# Appendix A. Ehrenfest's theorem and its leading quantum correction

## A.1 Premises and notation

A particle of mass $m$ moves on the whole real line. Its wave function $\Psi(x,t)$ obeys

$$i\hbar\,\partial_t\Psi=H\Psi,\qquad H=\frac{p^2}{2m}+V(x),\qquad p=-i\hbar\,\partial_x, \tag{A1}$$

so that $[x,p]=i\hbar$. Two premises hold throughout, and a third is added in Section A.6.

**P1.** The potential $V$ is real, independent of time and four times continuously differentiable, and $H$ is self-adjoint.

**P2.** The state is normalized. It is smooth enough, and decays fast enough, that the expectation values below are finite, that they may be differentiated under the integral sign, and that integrations by parts leave no boundary terms.

Dots denote time derivatives, and primes denote derivatives of a function with respect to its argument. With $\langle O\rangle=\int\Psi^*O\Psi\,dx$, the centroid and the mean momentum are $X=\langle x\rangle$ and $P=\langle p\rangle$. The deviations $\xi=x-X$ and $\zeta=p-P$ have zero mean. Their second moments are

$$s_x^2=\langle\xi^2\rangle,\qquad s_p^2=\langle\zeta^2\rangle,\qquad C=\tfrac12\langle\xi\zeta+\zeta\xi\rangle. \tag{A2}$$

The classical path $q(t)$ is the solution of $m\ddot q=-V'(q)$ that starts at $x_0=X(0)$ with momentum $p_0=P(0)$. The path error is $\delta=X-q$.

## A.2 The theorem

Let $O$ be an operator without explicit time dependence. The product rule and (A1) give

$$\frac{d\langle O\rangle}{dt}=\frac{i}{\hbar}\int(H\Psi)^*O\Psi\,dx-\frac{i}{\hbar}\int\Psi^*OH\Psi\,dx.$$

Since $V$ is real, two integrations by parts move $H$ in the first integral onto $O\Psi$, with no boundary terms by P2. Hence

$$\frac{d\langle O\rangle}{dt}=\frac{i}{\hbar}\langle[H,O]\rangle. \tag{A3}$$

The choice $O=1$ shows that the norm is conserved. For $O=x$, the potential commutes with $x$, and $[p^2,x]=p[p,x]+[p,x]p=-2i\hbar p$. For $O=p$, the kinetic energy commutes with $p$, and on any differentiable function $g$

$$[V,p]\,g=-i\hbar\left(Vg'-(Vg)'\right)=i\hbar V'g.$$

The two commutators are therefore

$$\frac{i}{\hbar}[H,x]=\frac{p}{m},\qquad \frac{i}{\hbar}[H,p]=-V'(x). \tag{A4}$$

Inserting them in (A3) yields **Ehrenfest's theorem**:

$$\dot X=\frac{P}{m},\qquad \dot P=-\langle V'(x)\rangle. \tag{A5}$$

The centroid is accelerated by the force averaged over the density $|\Psi|^2$. Newton's equation for $X$ would contain the force at the single point $X$. The difference between the two is the force defect,

$$\Delta F=V'(X)-\langle V'(x)\rangle,\qquad m\ddot X=-V'(X)+\Delta F. \tag{A6}$$

## A.3 Expansion about the centroid

For $k=3,4$, let $M_k(x)$ be the largest value of $|V^{(k)}|$ on the segment between $X$ and $x$. By P1, Taylor's theorem applies to $V'$ and gives

$$V'(x)=V'(X)+V''(X)\,\xi+\tfrac12V'''(X)\,\xi^2+r(x),\qquad |r|\le\tfrac16M_4|\xi|^3. \tag{A7}$$

The derivatives at $X$ are numbers and can be taken out of the average. The linear term drops out because $\langle\xi\rangle=0$, and the quadratic term gives the variance. With $R=\langle r\rangle$,

$$\dot P=-V'(X)-\tfrac12V'''(X)\,s_x^2-R,\qquad |R|\le\tfrac16\langle M_4|\xi|^3\rangle. \tag{A8}$$

The term $-\tfrac12V'''(X)s_x^2$ is the leading correction to the classical force, and $\Delta F=-\tfrac12V'''(X)s_x^2-R$. No assumption about the shape of the packet has been made. If $V$ is a polynomial of degree three or less, $M_4=0$ and $R$ vanishes.

Where $V'(X)\ne0$, the triangle inequality gives

$$\frac{|\Delta F|}{|V'(X)|}\le\eta+\frac{|R|}{|V'(X)|},\qquad \eta=\frac{s_x^2\,|V'''(X)|}{2\,|V'(X)|}. \tag{A9}$$

The mean force thus has a small relative deviation from the classical force when $s_x^2|V'''|\ll|V'|$ and $|R|\ll|V'|$. The second condition does not follow from the first: at a point where $V'''=0$, the ratio $\eta$ vanishes and the whole defect is $-R$. At the bottom of a well, $V'=0$ and $\eta$ is undefined however narrow the packet is, while (A8) still bounds the defect itself.

## A.4 Potentials with a classical centroid in every state

The centroid obeys Newton's equation in every state if and only if $V$ is a polynomial of degree two or less.

Suppose first that $V'(x)=k_0+k_1x$ with constants $k_0$ and $k_1$. Averaging gives $\langle V'\rangle=k_0+k_1X=V'(X)$, so $\Delta F=0$ at all times. Then $X$ and $q$ solve the same differential equation with the same initial data, and uniqueness gives $X=q$, whatever the width and shape of the packet.

Suppose conversely that $\Delta F=0$ for every initial state. Choose two distinct points $x_1$ and $x_2$. Take a state made of two smooth, non-overlapping bumps of compact support, centred on these points and carrying the probabilities $\theta$ and $1-\theta$. Its centroid is $\theta x_1+(1-\theta)x_2$. Let the widths of the bumps tend to zero. Since $V'$ is continuous, the condition $\Delta F=0$ becomes

$$\theta V'(x_1)+(1-\theta)V'(x_2)=V'\big(\theta x_1+(1-\theta)x_2\big).$$

This holds for all $x_1$, $x_2$ and $0<\theta<1$, so the graph of $V'$ coincides with each of its chords. Hence $V'$ is a straight line and $V$ is at most quadratic.

## A.5 From the force defect to the path error

Subtracting the classical equation from (A6) gives

$$m\ddot\delta=-\left[V'(X)-V'(q)\right]+\Delta F,\qquad \delta(0)=\dot\delta(0)=0. \tag{A10}$$

Consider a time interval $0\le t\le t_1$ on which $|\Delta F|\le f$. Let $K>0$ be an upper bound of $|V''|$ on an interval that contains both $X(t)$ and $q(t)$ during this time. By the mean value theorem, the bracket in (A10) is at most $K|\delta|$ in magnitude. Integrating twice,

$$|\delta(t)|\le\frac1m\int_0^t(t-\tau)\left[K|\delta(\tau)|+f\right]d\tau.$$

Insert this inequality repeatedly into its own right-hand side. The $k$th step adds the term $(f/K)(Kt^2/m)^k/(2k)!$ and leaves a remainder of at most $\max|\delta|\,(Kt^2/m)^k/(2k)!$, which tends to zero. Summing the series gives

$$|\delta(t)|\le\frac fK\left[\cosh\left(t\sqrt{K/m}\right)-1\right]. \tag{A11}$$

The centroid therefore stays within a prescribed distance of the classical path as long as the right-hand side is below that distance. This sufficient condition involves the elapsed time, and it remains meaningful when the packet crosses a point where $V'=0$.

## A.6 The correction to first order in Planck's constant

### Equations for the widths

Equation (A8) contains $s_x^2(t)$, which needs its own equation of motion. The rule $[H,O_1O_2]=[H,O_1]O_2+O_1[H,O_2]$ and (A4) give

$$\frac i\hbar[H,x^2]=\frac{xp+px}{m},\qquad \frac i\hbar\left[H,\frac{xp+px}{2}\right]=\frac{p^2}{m}-xV',\qquad \frac i\hbar[H,p^2]=-(pV'+V'p).$$

Average these relations and subtract the time derivatives of $X^2$, $XP$ and $P^2$. By (A5) those derivatives are $2XP/m$, $P^2/m-X\langle V'\rangle$ and $-2P\langle V'\rangle$. The result is

$$\frac{ds_x^2}{dt}=\frac{2C}{m},\qquad \dot C=\frac{s_p^2}{m}-\langle\xi V'\rangle,\qquad \frac{ds_p^2}{dt}=-\langle\zeta V'+V'\zeta\rangle. \tag{A12}$$

To close these equations, consider a family of states with $\hbar\to0$ at fixed $m$, $V$, $x_0$, $p_0$ and $t_1$, subject to a premise of narrowness.

**P3.** Uniformly on $0\le t\le t_1$, the centroid stays in a bounded interval, the variances $s_x^2$ and $s_p^2$ are $O(\hbar)$, and

$$\langle M_3^2\xi^4\rangle=O(\hbar^2),\qquad \langle M_4|\xi|^3\rangle=O(\hbar^{3/2}).$$

Each factor $\xi$ or $\zeta$ thus counts as $\hbar^{1/2}$. By (A8), $R=O(\hbar^{3/2})$ and $\Delta F=O(\hbar)$. The bound (A11) then gives $\delta=O(\hbar)$.

Write $V'(x)=V'(X)+V''(X)\xi+\rho(x)$, where $|\rho|\le\tfrac12M_3\xi^2$ by Taylor's theorem. Premise P3 gives $\|\rho\Psi\|=O(\hbar)$. By the Cauchy–Schwarz inequality,

$$|\langle\xi\rho\rangle|\le s_x\|\rho\Psi\|,\qquad |\langle\zeta\rho+\rho\zeta\rangle|\le2s_p\|\rho\Psi\|,\qquad |C|\le s_xs_p,$$

so the terms containing $\rho$ are $O(\hbar^{3/2})$ and $C=O(\hbar)$. The constant $V'(X)$ contributes nothing to (A12), because $\xi$ and $\zeta$ have zero mean. Replacing $V''(X)$ by $V''(q)$ changes the equations by $O(\hbar^2)$. Up to terms $O(\hbar^{3/2})$, therefore,

$$\frac{ds_x^2}{dt}=\frac{2C}{m},\qquad \dot C=\frac{s_p^2}{m}-V''(q)\,s_x^2,\qquad \frac{ds_p^2}{dt}=-2V''(q)\,C. \tag{A13}$$

In (A10) the bracket equals $V''(q)\delta+O(\hbar^2)$, and $V'''(X)s_x^2=V'''(q)s_x^2+O(\hbar^2)$. To the same order as (A13),

$$m\ddot\delta+V''(q)\,\delta=-\tfrac12V'''(q)\,s_x^2. \tag{A14}$$

Equations (A13) and (A14) form a linear system with bounded coefficients. By Grönwall's inequality, the omitted terms change its solution by $O(\hbar^{3/2})$ on the fixed time interval.

### Solution from the classical motion

Let the initial widths be $s_{x0}$ and $s_{p0}$, and take $C(0)=0$. Regard $q$ as a function of its initial data, and define

$$A=\frac{\partial q}{\partial x_0},\qquad B=\frac{\partial q}{\partial p_0}.$$

Differentiating Newton's equation with respect to $x_0$ or $p_0$ shows that

$$m\ddot A+V''(q)A=0,\qquad m\ddot B+V''(q)B=0, \tag{A15}$$

with $A=1$, $\dot A=0$, $B=0$ and $m\dot B=1$ at $t=0$. The solution of (A13) is then

$$s_x^2=s_{x0}^2A^2+s_{p0}^2B^2,\qquad C=m\left(s_{x0}^2A\dot A+s_{p0}^2B\dot B\right),\qquad s_p^2=m^2\left(s_{x0}^2\dot A^2+s_{p0}^2\dot B^2\right). \tag{A16}$$

These expressions have the required initial values, and differentiating them with the help of (A15) reproduces each equation of (A13).

Now differentiate the first equation of (A15) once more with respect to $x_0$:

$$m\frac{d^2}{dt^2}\frac{\partial^2q}{\partial x_0^2}+V''(q)\frac{\partial^2q}{\partial x_0^2}=-V'''(q)A^2.$$

The same equation holds for $\partial^2q/\partial p_0^2$ with $B^2$ in place of $A^2$. Both second derivatives start with zero value and zero slope. Multiply the two equations by $s_{x0}^2/2$ and $s_{p0}^2/2$ and add them. By (A16), the right-hand side becomes that of (A14). Hence

$$X(t)=q(t)+\delta_1(t)+O(\hbar^{3/2}),\qquad \delta_1=\frac12\left(s_{x0}^2\frac{\partial^2q}{\partial x_0^2}+s_{p0}^2\frac{\partial^2q}{\partial p_0^2}\right). \tag{A17}$$

This is the leading correction to the path, valid under P1–P3 with $C(0)=0$.

Averaging the second-order Taylor expansion of $q$ over a classical ensemble with the same means, the same variances and no covariance gives the same $\delta_1$. Planck's constant enters (A17) through the initial widths: the uncertainty relation $s_{x0}s_{p0}\ge\hbar/2$ prevents a quantum state from having both widths arbitrarily small.

## A.7 Accumulation on a periodic orbit

Let the classical path start at a turning point, with $p_0=0$ and $V'(x_0)\ne0$. Suppose that the orbits with energies near $E=V(x_0)$ are periodic, with a twice differentiable period $T(E)$. Below, $T$ and $T'=dT/dE$ refer to the orbit of energy $E$, and $n$ is a fixed positive integer with $nT\le t_1$.

Change the initial data by $\Delta x$ and $\Delta p$. To first order the energy changes by $V'(x_0)\Delta x$, because the kinetic energy is quadratic in $\Delta p$. The neighbouring orbit returns to its starting point after $n$ of its own periods. At the time $nT$ it has run past that return by

$$\tau=-nT'\,V'(x_0)\,\Delta x+\text{second-order terms}.$$

Expanding its motion over the short time $\tau$ gives

$$q(nT)=x_0+\Delta x+\frac{\Delta p}{m}\,\tau-\frac{V'(x_0)}{2m}\,\tau^2+\text{third-order terms}.$$

The linear terms give $A=1$ and $B=0$. There is no term in $\Delta p^2$, so $\partial^2q/\partial p_0^2=0$. The term in $\Delta x^2$ gives $\partial^2q/\partial x_0^2=-n^2T'^2V'(x_0)^3/m$. Equations (A16) and (A17) then yield, to first order in $\hbar$,

$$s_x^2(nT)=s_{x0}^2,\qquad \delta_1(nT)=-\frac{n^2\,T'^2\,V'(x_0)^3}{2m}\,s_{x0}^2. \tag{A18}$$

For $T'\ne0$ the correction has the sign of the force at the turning point, so it points into the well. At each return the width, and with it $\eta$, resumes its initial value to this order, while the path error grows as $n^2$. The instantaneous value of $\eta$ therefore does not determine the path error. Read as a function of a continuous $n$, the expression for $|\delta_1|$ equals the initial width at

$$n_*=\left(\frac{2m}{T'^2\,|V'(x_0)|^3\,s_{x0}}\right)^{1/2}. \tag{A19}$$

For a harmonic well $T'=0$ and the correction vanishes, in agreement with Section A.4.

## A.8 The Morse well

### Classical motion

Model a non-rotating diatomic molecule by its reduced mass $m$ and the displacement $x$ of the bond from equilibrium, taken to range over the whole line. With $u=e^{-ax}$, the Morse potential of depth $D$ and its required derivatives are

$$V=D(1-u)^2,\qquad V'=2aD\,u(1-u),\qquad V'''=2a^3D\,u(1-4u). \tag{A20}$$

Define $\omega=a\sqrt{2D/m}$ and $\varepsilon=E/D$, with $0<\varepsilon<1$. Along a classical path, energy conservation gives $a^2\dot q^2=\omega^2[\varepsilon-(1-u)^2]$, and Newton's equation gives $a\ddot q=-\omega^2u(1-u)$. The variable $Z=e^{aq}=1/u$ has $\ddot Z=Z(a^2\dot q^2+a\ddot q)$, so that

$$\ddot Z+\omega^2(1-\varepsilon)Z=\omega^2.$$

This is the equation of a harmonic oscillator under a constant force. Therefore

$$T=\frac{2\pi}{\omega\sqrt{1-\varepsilon}},\qquad T'=\frac{T}{2D(1-\varepsilon)}. \tag{A21}$$

At the turning point put $u_0=e^{-ax_0}$, so that $1-\varepsilon=u_0(2-u_0)$. Substituting (A20) and (A21) in (A18) gives

$$\delta_1(nT)=-2\pi^2n^2\,a\,s_{x0}^2\left(\frac{1-u_0}{2-u_0}\right)^3. \tag{A22}$$

### The packet

Let $\lambda=\sqrt{2mD}/(\hbar a)$, $b=2\lambda-1$ and $z=2\lambda e^{-ax}$. Morse's bound states, for integers $0\le j<b/2$, are

$$\varphi_j=\left[\frac{a\,j!\,(b-2j)}{\Gamma(b+1-j)}\right]^{1/2}z^{b/2-j}e^{-z/2}L_j^{(b-2j)}(z),\qquad E_j=\hbar\omega\left[j+\tfrac12-\frac{(j+\tfrac12)^2}{2\lambda}\right], \tag{A23}$$

where $L_j^{(\alpha)}$ is a generalized Laguerre polynomial. Take as initial state the ground state shifted by a distance $d$, that is, $\Psi(x,0)=\varphi_0(x-d)$. It is real, so $p_0=0$ and $C(0)=0$.

In this state the variable $w=2\lambda e^{-a(x-d)}$ has the gamma distribution $w^{b-1}e^{-w}/\Gamma(b)$. Its first two moments are $b$ and $b(b+1)$. The mean and variance of $\ln w$ are the digamma function $\psi(b)$ and its derivative $\psi'(b)$. Also $\partial_x\Psi=\tfrac12a(w-b)\Psi$. It follows that

$$x_0=d+\frac{\ln2\lambda-\psi(b)}{a},\qquad s_{x0}^2=\frac{\psi'(b)}{a^2},\qquad s_{p0}^2=\frac{\hbar^2a^2b}{4}. \tag{A24}$$

As $\hbar\to0$, with $d$ adjusted to keep $x_0$ fixed, $b$ grows as $1/\hbar$ and $\psi'(b)\sim1/b$. Both initial variances are thus $O(\hbar)$. Premise P3 is adopted for the subsequent motion.

Since $b+1=2\lambda$, the two moments of $w$ give $\langle u\rangle=e^{-ad}\,b/(2\lambda)$ and $\langle u^2\rangle=e^{-2ad}\,b/(2\lambda)$. The initial mean gradient follows from (A20) without any expansion:

$$\langle V'\rangle_{t=0}=\left(1-\frac1{2\lambda}\right)V'(d). \tag{A25}$$

The centroid can also be found without P3. In an expansion in energy eigenstates, each coefficient acquires the phase $e^{-iE_jt/\hbar}$. The part of the packet that lies in a chosen set of bound states therefore contributes

$$X(t)=\sum_{j,k}c_jc_k\,x_{jk}\cos\frac{(E_j-E_k)t}{\hbar},\qquad c_j=\int\varphi_j\Psi(x,0)\,dx,\qquad x_{jk}=\int\varphi_j\,x\,\varphi_k\,dx. \tag{A26}$$

## A.9 Numerical illustration

Consider a model of the process gas Cl₂, with two atoms of mass 34.97 amu and hence a reduced mass of 17.48 amu. The well has an assumed depth $D$ = 2.5 eV and an assumed range parameter $a$ = 2.0 Å⁻¹. All results below belong to this model. Its parameters give $\lambda$ = 72.3 and $\hbar\omega$ = 69.1 meV.

Shift the ground state outward by $d$ = 0.25 Å. By (A24), the packet starts at $x_0$ = 25.5 pm with the width $s_{x0}$ = 4.18 pm. The classical path from this point has $\varepsilon$ = 0.160 and the period $T$ = 65.2 fs.

At $t=0$ the classical force $-V'(x_0)$ is −2.400 eV/Å, and the mean force from (A25) is −2.370 eV/Å. The force defect is $\Delta F$ = 0.0295 eV/Å. The leading correction in (A8), $-\tfrac12V'''(x_0)s_{x0}^2$, is 0.0294 eV/Å and reproduces the defect to within one per cent. The ratio defined in (A9) is $\eta$ = 0.0122.

After each full period the classical particle is back at $x_0$, so the path error is $X(nT)-x_0$. The table compares the first-order result (A22) with the sum (A26) over the twenty lowest states, which carry the norm of the packet to within one part in a million.

| $n$ | $nT$ (fs) | $\delta_1$ from (A22) (pm) | $X-x_0$ from (A26) (pm) |
|---|---|---|---|
| 1 | 65.2 | −0.161 | −0.170 |
| 2 | 130 | −0.643 | −0.680 |
| 3 | 196 | −1.45 | −1.52 |
| 4 | 261 | −2.57 | −2.68 |
| 5 | 326 | −4.02 | −4.12 |

The two results agree to within a tenth in every row. Equation (A19) gives $n_*$ = 5.10, corresponding to a time of 333 fs. Although the mean force initially differs from the classical force by 1.23 per cent, after five periods the centroid falls short of the classical turning point by about the initial width of the packet.

The plot below follows the first-order path error $\delta_1(t)$ of (A17) between the returns as well, for the same packet with $d$ = 0.25 Å and $T$ = 65.2 fs. The error oscillates with growing amplitude, and at each full period it takes the value on the parabola (A22), which reaches $-s_{x0}$ at 333 fs. The points are the values of the eigenstate sum (A26) from the table and lie just below this parabola.

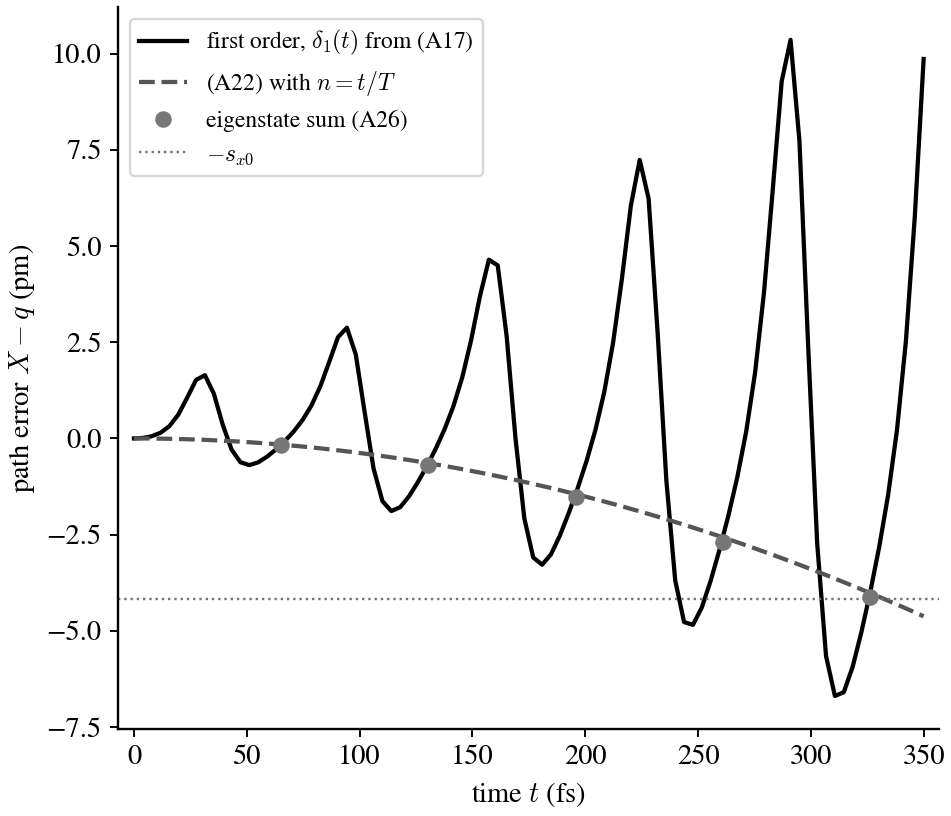

